# The Scharfetter–Gummel flux as central differences with added diffusion

**Student:** The Scharfetter–Gummel flux is built from exponentials, and the central-difference flux from a mean and a difference. How can one be the other with a changed diffusion coefficient?

**Lecturer:** Both are linear in two node densities, so we can compare their coefficients. First the premises. Take one carrier species of density $n(x,t)$ in one dimension, without generation or recombination. Its particle flux $\Gamma$ and its continuity equation are

$$\Gamma = vn - D\,\partial_x n, \qquad \partial_t n + \partial_x\Gamma = 0, \tag{1}$$

with drift velocity $v$ and diffusion coefficient $D>0$. Flux and velocity count as positive towards increasing $x$. Place nodes at $x_i=ih$, with step $h>0$, and call the node densities $n_i$. To construct the flux between two neighbouring nodes, take $v$, $D$ and $\Gamma$ to be constant within that cell. The dimensionless step, or cell Péclet number, is

$$d=\frac{vh}{D}. \tag{2}$$

**Student:** The Poisson equation gives me potentials at the nodes. Where are they in $d$?

**Lecturer:** For holes of mobility $\mu$ in a field $E=-\partial_x\psi$, the velocity is $v=\mu E$. Nondegenerate carriers at temperature $T$ obey the Einstein relation $D=\mu V_T$, where $V_T=k_BT/q$ and $q$ is the elementary charge. With a constant field in the cell,

$$d=\frac{Eh}{V_T}=\frac{\psi_i-\psi_{i+1}}{V_T}. \tag{3}$$

So $d$ is the potential drop across the cell in units of the thermal voltage. For electrons $v=-\mu E$, and $d$ has the opposite sign.

## The flux in one cell

**Student:** And where do the exponentials come from?

**Lecturer:** From the integrating factor. Let $s=x-x_i$ and multiply the flux law in (1) by $e^{-vs/D}$:

$$\partial_s\!\left(n\,e^{-vs/D}\right)=-\frac{\Gamma}{D}\,e^{-vs/D}.$$

Because $\Gamma$ is constant, we can integrate from $s=0$ to $s=h$. For $v\neq0$ this gives

$$n_{i+1}e^{-d}-n_i=-\frac{\Gamma}{v}\left(1-e^{-d}\right).$$

Solve for $\Gamma$ and put $v=Dd/h$:

$$\Gamma^{\mathrm{SG}}=\frac{D}{h}\left[B(-d)\,n_i-B(d)\,n_{i+1}\right],\qquad B(z)=\frac{z}{e^z-1}. \tag{4}$$

This is the Scharfetter–Gummel flux. The Bernoulli function $B$ is positive for real $z$, since its numerator and denominator have the same sign. With the limiting value $B(0)=1$, equation (4) also covers $v=0$.

**Student:** Central differences give me

$$\Gamma^{\mathrm{C}}=v\,\frac{n_i+n_{i+1}}{2}-D\,\frac{n_{i+1}-n_i}{h}. \tag{5}$$

You have two coefficients to match, and you propose to adjust a single number. Why should that suffice?

**Lecturer:** Because the drift parts already agree. Split $B$ into its odd and even parts, using $B(-d)=d\,e^d/(e^d-1)$:

$$B(-d)-B(d)=d,\qquad B(-d)+B(d)=d\,\frac{e^d+1}{e^d-1}=d\coth\frac d2 .$$

Therefore

$$B(\pm d)=A(d)\mp\frac d2,\qquad A(d)=\frac d2\coth\frac d2, \tag{6}$$

with $A(0)=1$. Insert this into (4). The terms in $d/2$ multiply the sum of the densities, and the terms in $A$ multiply their difference:

$$\boxed{\;\Gamma^{\mathrm{SG}}=v\,\frac{n_i+n_{i+1}}{2}-D^*\,\frac{n_{i+1}-n_i}{h},\qquad D^*=D\,\frac d2\coth\frac d2\;} \tag{7}$$

This is (5) with $D^*$ in place of $D$. We made no expansion, so it holds for every real $d$.

## The size of the added diffusion

**Student:** You call the change "added" diffusion. If I reverse the field, could it not be subtracted?

**Lecturer:** No. Define $D_{\mathrm{add}}=D^*-D$. The partial-fraction expansion of the hyperbolic cotangent gives

$$\frac{D_{\mathrm{add}}}{D}=A(d)-1=\sum_{k=1}^{\infty}\frac{2d^2}{d^2+4\pi^2k^2}.$$

Each term is even in $d$ and nonnegative. Dropping $d^2$ from the denominators cannot decrease the sum, and $\sum k^{-2}=\pi^2/6$, so

$$0\le D_{\mathrm{add}}\le D\,\frac{d^2}{12}. \tag{8}$$

For $|d|<2\pi$ we can expand each term as a geometric series. With $\sum k^{-4}=\pi^4/90$,

$$D_{\mathrm{add}}=D\left(\frac{d^2}{12}-\frac{d^4}{720}+\dots\right). \tag{9}$$

The leading term is $v^2h^2/(12D)$. For a smooth density and fixed $v$ and $D$, the two fluxes thus differ by a term of order $h^2$ as the mesh is refined.

**Student:** A quadratic would overtake any linear term. On a coarse mesh, is this scheme then more diffusive than upwinding?

**Lecturer:** The series does not reach large steps, so go back to (6). Since $A$ is even,

$$D^*=D\left[\frac{|d|}{2}+B(|d|)\right]. \tag{10}$$

For large $|d|$ the term $B(|d|)$ vanishes like $|d|e^{-|d|}$, which leaves

$$D^*\simeq D\,\frac{|d|}{2}=\frac{|v|h}{2},\qquad D_{\mathrm{add}}\simeq D\left(\frac{|d|}{2}-1\right). \tag{11}$$

Now compare the upwind scheme. It keeps the diffusion term of (5) and evaluates the drift with the upstream density $n_{\mathrm{up}}$, which is $n_i$ for $v>0$ and $n_{i+1}$ for $v<0$. For either sign,

$$v\,n_{\mathrm{up}}=v\,\frac{n_i+n_{i+1}}{2}-\frac{|v|h}{2}\,\frac{n_{i+1}-n_i}{h}.$$

The upwind flux is therefore (5) with $D$ replaced by $D_{\mathrm{up}}=D(1+|d|/2)$.

**Student:** Then the two do not agree at large steps. Yours lacks the 1.

**Lecturer:** Right. The *total* Scharfetter–Gummel coefficient approaches what upwinding *adds*, namely $|v|h/2$. The flux (7) then reduces to $v\,n_{\mathrm{up}}$, upwind drift with no separate diffusion term. From (10),

$$D_{\mathrm{up}}-D^*=D\left[1-B(|d|)\right].$$

Since $e^z-1\ge z$, we have $B(|d|)\le1$, and so $D\le D^*\le D_{\mathrm{up}}$ at every step size. As $|d|$ grows, the difference $D_{\mathrm{up}}-D^*$ tends to $D$, while the ratio $D^*/D_{\mathrm{up}}$ tends to 1.

The cell Péclet number $|d|$ alone fixes the coefficients in units of $D$, so we can plot them against it. The curve $D^*/D=A(d)$ leaves the central-difference value 1 along the parabola $1+d^2/12$ and then approaches the line $|d|/2$, which lies one unit below the upwind line. The parabola does overtake the upwind line, as you expected, but $D^*$ never does.

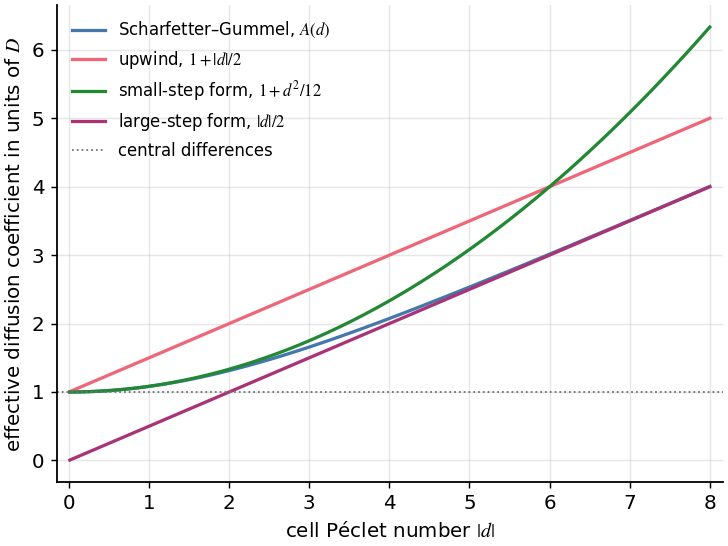

## Why this amount

**Student:** I still object. You obtained (4) by solving the differential equation in the cell. How can a solution contain diffusion that the equation lacks?

**Lecturer:** The addition is measured against (5), which has a discretisation error of its own. Take a steady state with the same $v\neq0$ and $D$ in all cells. Replace $D$ in (5) by $aD$, with $a$ still free:

$$\Gamma=\frac Dh\left[\left(a+\frac d2\right)n_i-\left(a-\frac d2\right)n_{i+1}\right].$$

Continuity requires equal fluxes in neighbouring cells. For a nonconstant solution and $a\neq\pm d/2$, successive density differences then have the ratio

$$r=\frac{n_{i+1}-n_i}{n_i-n_{i-1}}=\frac{a+d/2}{a-d/2}. \tag{12}$$

The steady solution of (1) is $n=c_1+c_2e^{vx/D}$, with constants $c_1$ and $c_2$, and its ratio is $e^d$. Plain central differences have $a=1$. For $|d|>2$ their ratio is negative, so the computed density zigzags from node to node although the solution of (1) is monotonic.

Demand $r=e^d$ instead. Equation (12) becomes $a(e^d-1)=(d/2)(e^d+1)$, which has the single solution $a=A(d)$. The added diffusion is the amount that cancels the error of central differences in this problem. With the densities prescribed at both ends, the scheme reproduces the solution of (1) at every node, whatever the step.

## A moving pulse

**Student:** Then I can use as coarse a mesh as I like.

**Lecturer:** For that steady problem, yes. In a moving pulse $\partial_x\Gamma=-\partial_t n$ is nonzero, so the premise of a constant flux in the cell is not met. We can calculate the consequence. Keep $v$ and $D$ uniform, take an unbounded mesh, and leave time continuous. Let $\Gamma_{i+1/2}$ be the flux (4) between nodes $i$ and $i+1$. The particle balance at a node, $h\dot n_i=\Gamma_{i-1/2}-\Gamma_{i+1/2}$, becomes

$$\dot n_i=w_+n_{i-1}+w_-n_{i+1}-(w_++w_-)\,n_i,\qquad w_\pm=\frac{D}{h^2}B(\mp d). \tag{13}$$

Carriers hop to the right at the rate $w_+$ and to the left at the rate $w_-$. By (6),

$$h(w_+-w_-)=v,\qquad h^2(w_++w_-)=2D^*.$$

Let the pulse decay fast enough at infinity for its second moment to exist. Summing (13) shows that $\sum n_i$ is conserved. Define averages by $\langle f\rangle=\sum f(x_i)\,n_i/\sum n_i$. Multiply (13) by $f(x_i)$, sum, and shift the indices:

$$\partial_t\langle f\rangle=w_+\langle f(x+h)-f(x)\rangle+w_-\langle f(x-h)-f(x)\rangle .$$

The choices $f=x$ and $f=x^2$ give

$$\partial_t\langle x\rangle=v,\qquad \partial_t\langle x^2\rangle=2v\langle x\rangle+2D^*.$$

The variance $\sigma^2=\langle x^2\rangle-\langle x\rangle^2$ therefore grows as

$$\partial_t\,\sigma^2=2D^*. \tag{14}$$

**Student:** And what should it have been?

**Lecturer:** Multiply the continuity equation in (1) by $x$ or $x^2$ and integrate by parts, with vanishing boundary terms. You get the same two moment equations with $D$ in place of $D^*$. The scheme moves the centre of the pulse at the correct velocity, but its variance grows too fast by the factor $A(d)$.

## A germanium detector at 77 K

**Student:** Show me that this matters on a mesh that resolves the pulse.

**Lecturer:** Take a model of a planar germanium detector at 77 K, where $V_T$ is 6.64 mV. Assume a uniform field of 200 V/cm, a constant hole mobility and the Einstein relation. Leave out the contacts, so that (14) applies. The numbers that follow belong to this model.

A packet of holes starts with zero width, at a single node, and its centre drifts a distance $L$ of 5 mm. This takes the time $t=L/v$. Since $D/v=V_T/E$, the mobility cancels. The root-mean-square widths from the differential equation and from the scheme are

$$\sigma_0=\sqrt{2Dt}=\sqrt{\frac{2V_TL}{E}},\qquad \sigma_h=\sigma_0\sqrt{A(d)}. \tag{15}$$

Here $\sigma_0$ is 57.6 µm. Equations (3), (7) and (15) give, for three meshes:

| $h$ (µm) | $d$ | $D_{\mathrm{add}}/D$ | $d^2/12$ | $d/2-1$ | $\sigma_h$ (µm) |
|---|---|---|---|---|---|
| 0.1 | 0.301 | 0.00756 | 0.00757 | −0.849 | 57.8 |
| 1 | 3.01 | 0.663 | 0.757 | 0.507 | 74.3 |
| 10 | 30.1 | 14.1 | 75.7 | 14.1 | 224 |

The first row follows the small-step form (9), and the last follows the large-step form (11).

**Student:** The last step is less than a fifth of $\sigma_0$, and yet the packet comes out 3.88 times too wide?

**Lecturer:** Yes, because $d$ compares the step with the length $V_T/E$, here 0.332 µm, and the width of the packet does not enter it. In that row $A\simeq d/2$, so (15) becomes $\sigma_h\simeq\sqrt{hL}$. The temperature has dropped out, and the mesh sets the computed width.

To keep the relative error of the width within $\eta$, you need $A\le(1+\eta)^2$. By the bound (8), it suffices that

$$h\le\frac{V_T}{E}\sqrt{12\left[(1+\eta)^2-1\right]}.$$

For a tolerance of 1 percent, this gives a step of 0.163 µm, or about 3.1 × 10⁴ cells along the drift path.